In a GW calculation, a Kohn-Sham orbital energy $\varepsilon$ is corrected by a self-energy $\Sigma(\omega)$, which depends on the energy at which it is evaluated. The corrected energy $E$ therefore appears on both sides of its own equation. A common shortcut replaces $\Sigma$ by its tangent at $\varepsilon$, and this brings in the factor $Z(\varepsilon)=1/[1-\Sigma'(\varepsilon)]$, where the prime is a derivative with respect to energy. The same expression taken at the solution, $Z(E)$, is something else: the share of the orbital that this solution carries. The figure shows both for a model with one orbital and one pole.

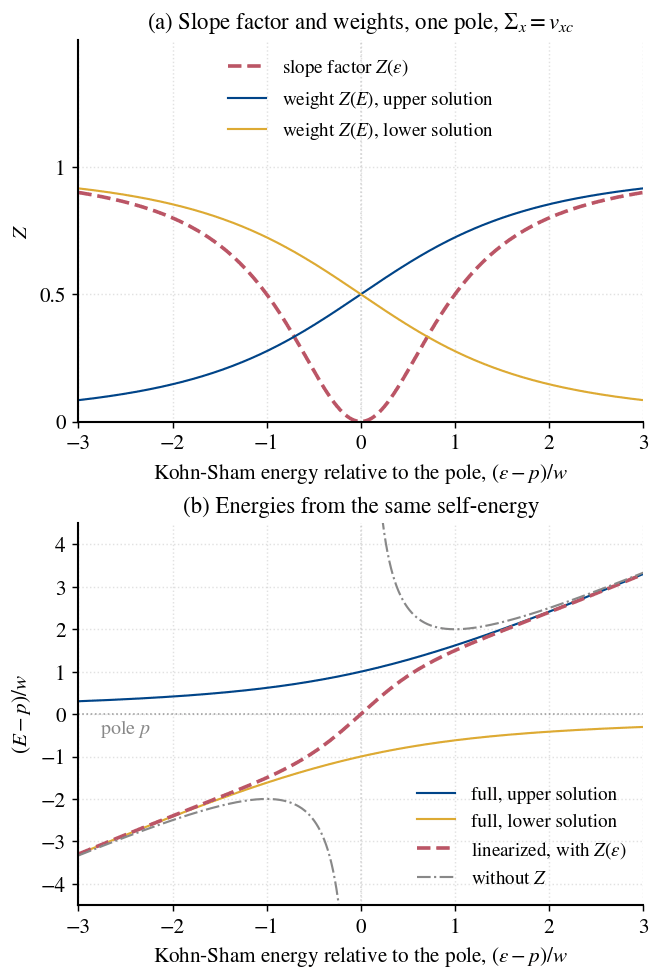

**Start with the axes.** The model self-energy has a pole at energy $p$ with coupling strength $w$. Its static exchange part exactly cancels the exchange-correlation potential $v_{xc}$ already contained in $\varepsilon$, so the equation to solve is

$$E=\varepsilon+\frac{w^2}{E-p}.$$

Moving to the right in either panel means raising the orbital energy while the pole stays put. All energies are measured from the pole, in units of $w$. For each $\varepsilon$ there are two solutions, the blue and yellow curves in panel (b). They behave like two coupled levels that avoid each other: one level is the orbital, and the other is an auxiliary state sitting at $p$.

**Carry a height from (b) to (a).** For this self-energy, $Z$ depends only on the distance from the pole:

$$Z(\omega)=\frac{(\omega-p)^2}{(\omega-p)^2+w^2}.$$

The dashed curve in (a) is this function with $\omega=\varepsilon$. It can also serve as a lookup table for the weights, provided you enter it at the right energy.

Try it at horizontal position 1. In (b), the blue solution there has a height of about 1.6. Take that number to the *horizontal* axis of (a) and go up to the dashed curve. You arrive at

$$\frac{1.6^2}{1.6^2+1}\approx0.72,$$

which is the height of the blue curve in (a) back at position 1. Now read the dashed curve at position 1 itself. The drop between the two readings is what you would get wrong by reporting the slope factor as a weight.

Repeat the exercise at position 0. Read the two solid curves in (b), take both heights to the horizontal axis of (a), and look up the dashed curve. The two answers agree, and they tell you where the solid curves in (a) must cross. The dashed curve touches zero at this position because $\varepsilon$ lies on the pole; the solutions do not.

**Read weights as slopes.** Panel (b) contains the weights a second time. Raise $\varepsilon$ by a small amount $d\varepsilon$, with $p$ and $w$ fixed. The solution moves by $dE=d\varepsilon+\Sigma'(E)\,dE$, so

$$\frac{dE}{d\varepsilon}=\frac{1}{1-\Sigma'(E)}=Z(E).$$

The slope of a solid curve in (b) is its weight in (a). A solution made mostly of the orbital follows the orbital upward, while one made mostly of the auxiliary state hardly moves. Use the tick labels for this, because the two axes of (b) have different scales. Between positions 0 and 2, the blue curve rises from 1.0 to about 2.4. Its mean slope is $1.4/2=0.7$, close to the weight found above for the midpoint.

The yellow curve gives the complementary reading. Where blue steepens, yellow flattens, and at every position the two slopes add up to one. The orbital is shared between the solutions, with nothing lost.

**Apply the slope test to the dashed curve in (b).** This is the linearized energy. Between positions −0.5 and 0.5 it climbs from about −0.9 to 0.9, a mean slope of 1.8. No share of an orbital can exceed one, so this stretch cannot represent a solution of the coupled problem. The curve is passing from the neighbourhood of the yellow branch to that of the blue one, through a gap that holds no solution.

Farther out, it settles close to the branch with the larger weight. Even at position 1 it is only about $0.1\,w$ below the blue curve, although the slope factor there is well short of the blue weight. A usable energy and a usable weight are separate achievements.

**Take the method to a real case.** Real self-energies have many poles, and the weights of all the solutions together add up to one. The lookup then needs the full $\Sigma'$, but the rule is unchanged: evaluate it at $\varepsilon$ for the linearized energy and at $E$ for the weight.

Which of the two numbers is larger depends on where the level moves. In this model, the solution on the same side of the pole as $\varepsilon$ always lies farther from the pole, so its weight exceeds the slope factor. When exchange does not cancel against $v_{xc}$, it can push a level towards poles instead. This happens for the highest occupied orbital of an isolated HfO₂ molecule, calculated with the diagonal part of the self-energy only: the slope factor is 0.836 and the weight 0.812. The order is reversed, and the reason is again the distance to the poles.